In the projector augmented-wave method, Gaussian charges $\propto r^l e^{-ar^2}$ carry the multipole moments of each atomic sphere, of radius $r_c$. They leak in two ways. Solid curves in (a) and (b) show the fraction of the point-multipole potential still missing at $r_c$. Dashed curves show the fraction of the charge's electrostatic self-energy lost above the density cutoff $E_{\rm cut}$, for an isolated centre. Both follow from closed formulas.

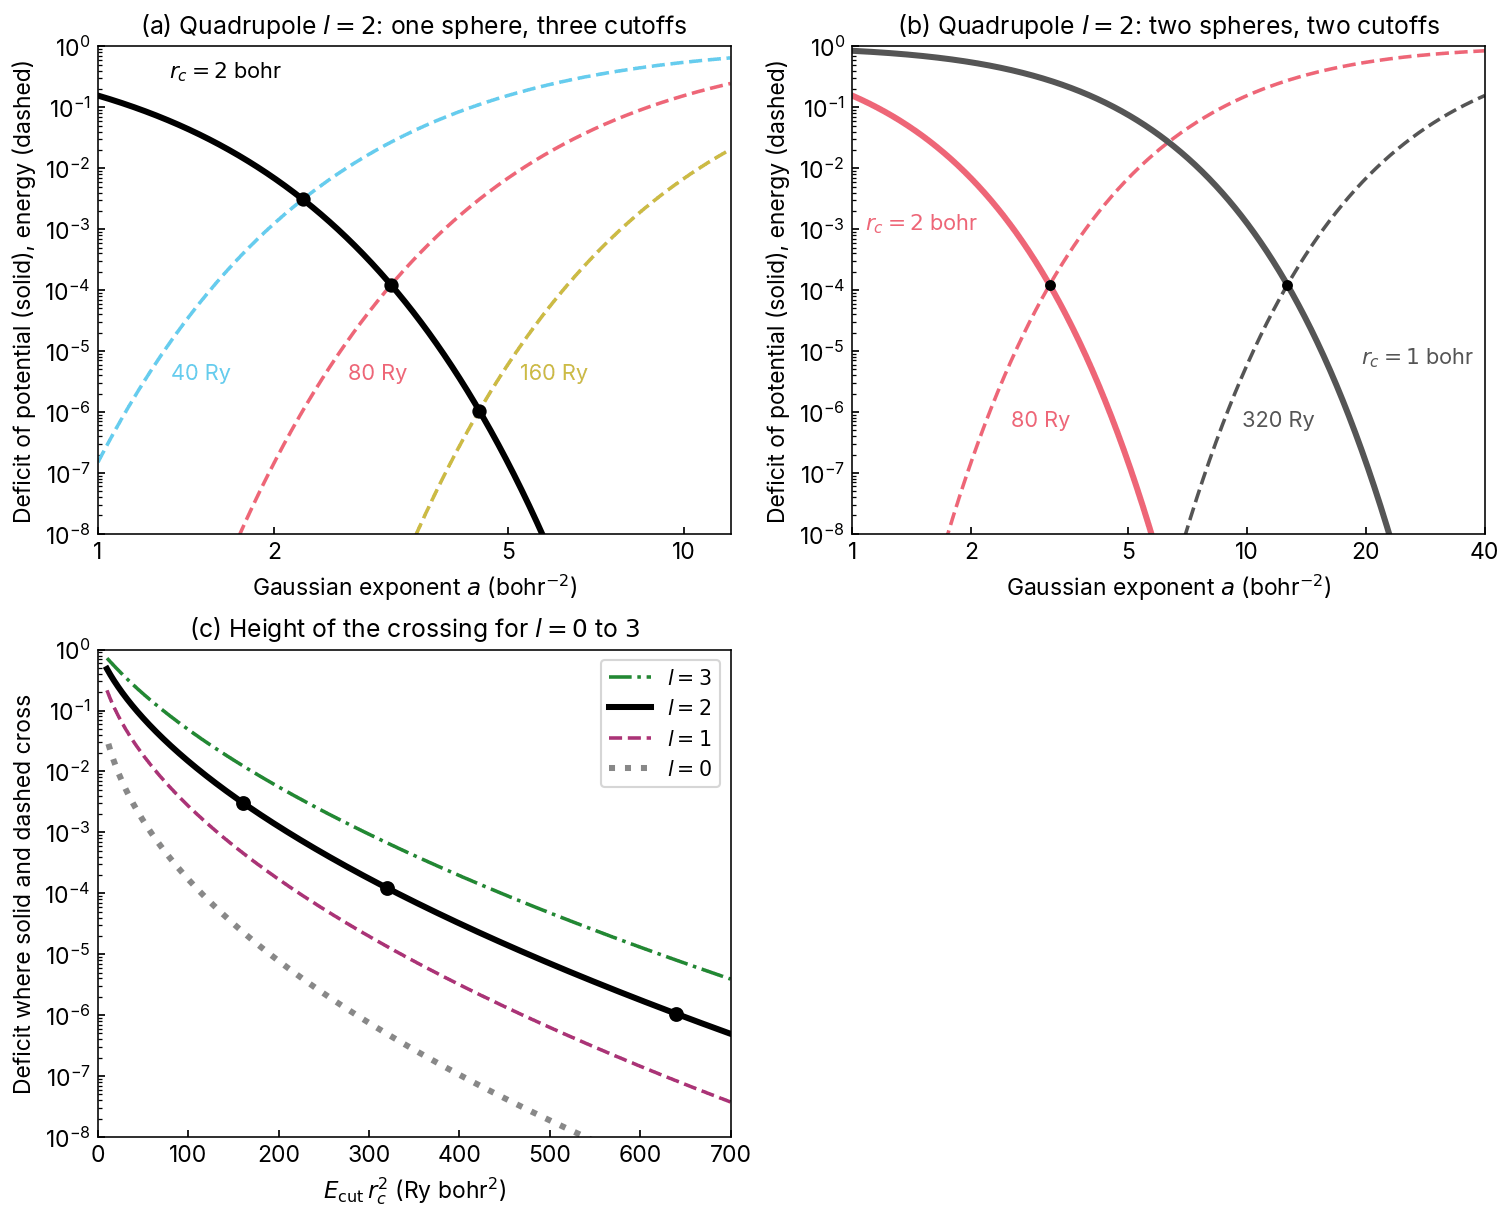

**1. In (a), follow the dots from 40 to 160 Ry. How does the exponent at the crossing respond to the cutoff?**

It doubles while the cutoff quadruples. The solid curve depends only on $ar_c^2$, and the dashed one is the same function of $E_{\rm cut}/2a$. They meet where the arguments agree:

$$a_\times=\frac{1}{r_c}\sqrt{\frac{E_{\rm cut}}{2}} .$$

One deficit falls with $a$ and the other rises, so this choice makes the larger of the two as small as possible.

**2. In (b), compare the heights of the two dots. What does halving the sphere cost?**

The heights match, at four times the cutoff. Multiplying both $a$ and $E_{\rm cut}$ by four compensates for the smaller $r_c^2$ and leaves $E_{\rm cut}/2a$ unchanged. On the logarithmic axis, the whole salmon pair slides sideways onto the grey pair. The balanced deficit therefore depends on $E_{\rm cut}r_c^2$ alone, which is the horizontal axis of (c).

**3. Why do the curves in (c) flatten, although a Gaussian has such short tails?**

At the crossing, both arguments equal $x=\sqrt{E_{\rm cut}r_c^2/2}$. For large $x$ the deficit behaves as $x^{l-1/2}e^{-x}$, so its exponential part contains only the square root of the cutoff. At fixed $a$, the energy deficit alone would fall exponentially in $E_{\rm cut}$ itself; here part of each increase is spent on sharpening the Gaussian.

Test this on the outer dots of the black curve. Between them $x$ doubles from 8.94 to 17.89, which predicts a drop by the factor $2^{3/2}e^{-8.94}\approx4\times10^{-4}$. The heights of the two dots give nearly the same ratio.

**4. A new sphere has $r_c=1.5$ bohr and needs moments up to $l=3$. Which cutoff and exponent bring both deficits to $10^{-5}$ or below for every $l$?**

The crossing exponent does not contain $l$, so one $a$ balances all four channels at once. The highest curve in (c) then sets the cutoff. Green reaches $10^{-5}$ near $E_{\rm cut}r_c^2=620$ Ry bohr², hence

$$E_{\rm cut}\approx\frac{620}{2.25}\approx 276\ \text{Ry},\qquad a\approx\frac{\sqrt{310}}{2.25}\approx7.8\ \text{bohr}^{-2}.$$

Repeat the reading on the black curve to find what dropping $l=3$ would save. These are relative deficits: the energy lost in Ry also scales with the squared moment and with the self-energy, which itself grows as $a^{l+1/2}$.